\section*{Appendix: Thermo-optic coefficient of a one-oscillator oxide}

\subsection*{Model}

A transparent, nonmagnetic model oxide layer is free to expand equally in all directions. Each cell of volume $V$ holds $Z$ electrons of charge $-e$ and mass $m_e$, bound with the same angular frequency $\omega_g$. Damping is left out, and the force on each electron comes from the macroscopic field $F\cos\omega t$:
\begin{equation}
m_e\ddot x=-m_e\omega_g^2x-eF\cos\omega t,\qquad
x=-\frac{eF\cos\omega t}{m_e(\omega_g^2-\omega^2)} .
\end{equation}
The polarization $-Zex/V$, divided by $\varepsilon_0F\cos\omega t$, gives $n^2-1$ in SI units. With the vacuum wavelengths $\lambda=2\pi c/\omega$ and $\lambda_g=2\pi c/\omega_g$,
\begin{equation}
n^2-1=\frac{\omega_p^2}{\omega_g^2-\omega^2}=K^2R,\quad
\omega_p^2=\frac{Ze^2}{\varepsilon_0m_eV},\quad
K^2=\frac{\omega_p^2}{\omega_g^2},\quad
R=\frac{\lambda^2}{\lambda^2-\lambda_g^2}.
\end{equation}
The gap of the model is the oscillator energy $E_g=\hbar\omega_g$, and $\lambda>\lambda_g$ throughout.

\subsection*{Closed form}

Let $\theta=T-T_0$ be the temperature measured from a reference $T_0$. The model keeps $Z$ fixed and sets $V=V_0e^{3\alpha\theta}$ and $E_g=E_0e^{-\gamma\theta}$, with constant linear expansion coefficient $\alpha$ and constant $\gamma=-(1/E_g)\,dE_g/dT$. Then
\begin{equation}
n^2(\theta)=1+\frac{A\,e^{-3\alpha\theta}}{E_0^2e^{-2\gamma\theta}-(\hbar\omega)^2},\qquad
A=\frac{\hbar^2Ze^2}{\varepsilon_0m_eV_0}.
\end{equation}
Differentiation at fixed $\lambda$ gives, at every $\theta$ with $\lambda>\lambda_g$,
\begin{equation}
2n\frac{dn}{dT}=-3\alpha K^2R+2\gamma K^2R^2 .
\end{equation}
The gap term has two sources: $K^2$ contributes $2\gamma K^2R$ and $R$ contributes $2\gamma K^2R(R-1)$.

\subsection*{General statement}

For any differentiable $V(T)$ and $E_g(T)$, with $3\alpha=(1/V)\,dV/dT$, the logarithmic derivative of $n^2-1$ is
\begin{equation}
\frac{1}{n^2-1}\frac{d(n^2)}{dT}=-3\alpha-\frac{2\omega_g}{\omega_g^2-\omega^2}\frac{d\omega_g}{dT}
=-3\alpha-\frac{2R}{E_g}\frac{dE_g}{dT},
\end{equation}
because $R=\omega_g^2/(\omega_g^2-\omega^2)$. Multiplication by $n^2-1=K^2R$ yields
\begin{equation}
2n\frac{dn}{dT}=-3\alpha K^2R-2K^2R^2\,\frac{1}{E_g}\frac{dE_g}{dT}.
\end{equation}
Setting $(1/E_g)\,dE_g/dT=-\gamma$ recovers the model's derivative. Expansion ($\alpha>0$) lowers $n$, and gap shrinkage ($\gamma>0$) raises it. Since $R>1$, the condition $2\gamma>3\alpha$ suffices for $dn/dT>0$ when $\gamma>0$.

\subsection*{Numbers}

The assumed parameters are $Z=$ 6, $V_0=$ 0.045 nm$^3$, $E_0=$ 13 eV, $\alpha=$ 5 × 10⁻⁶ K$^{-1}$ and $\gamma=$ 2 × 10⁻⁵ K$^{-1}$. At $\lambda=$ 600 nm and $\theta=0$ they give $\lambda_g=$ 95.4 nm, $K^2=$ 1.088, $R=$ 1.026 and $n=$ 1.455. The contributions to $dn/dT$ are:

\begin{center}
\begin{tabular}{ll}
Source & Value (K$^{-1}$)\\
\hline
Expansion & −5.754 × 10⁻⁶\\
Gap shrinkage & 1.574 × 10⁻⁵\\
Sum, general statement & 9.988 × 10⁻⁶\\
Difference quotient of $n(\theta)$ & 9.988 × 10⁻⁶
\end{tabular}
\end{center}

The last row is the closed form evaluated at $\theta=\pm$ 10 K, with the difference in $n$ divided by the full temperature interval. It agrees with the general statement to within one part in a million. Gap shrinkage outweighs expansion in this model, so its index rises with temperature.

The general statement's division of $dn/dT$ into an expansion term and a gap term is plotted against the vacuum wavelength at $\theta=0$, with $Z$, $V_0$, $E_0$, $\alpha$ and $\gamma$ held at the assumed values above. Toward short wavelengths both contributions grow in magnitude, but the gap term, which carries $R^2$ instead of $R$, grows much more steeply. The sum therefore stays positive over the plotted range and is largest at its short-wavelength end.

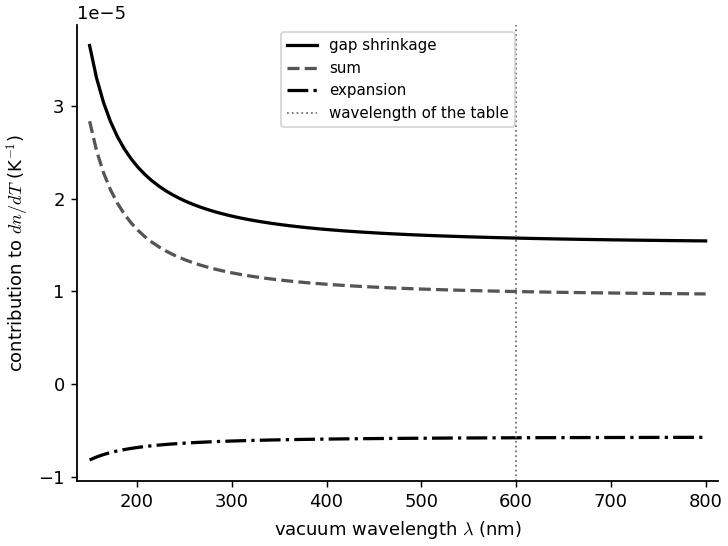

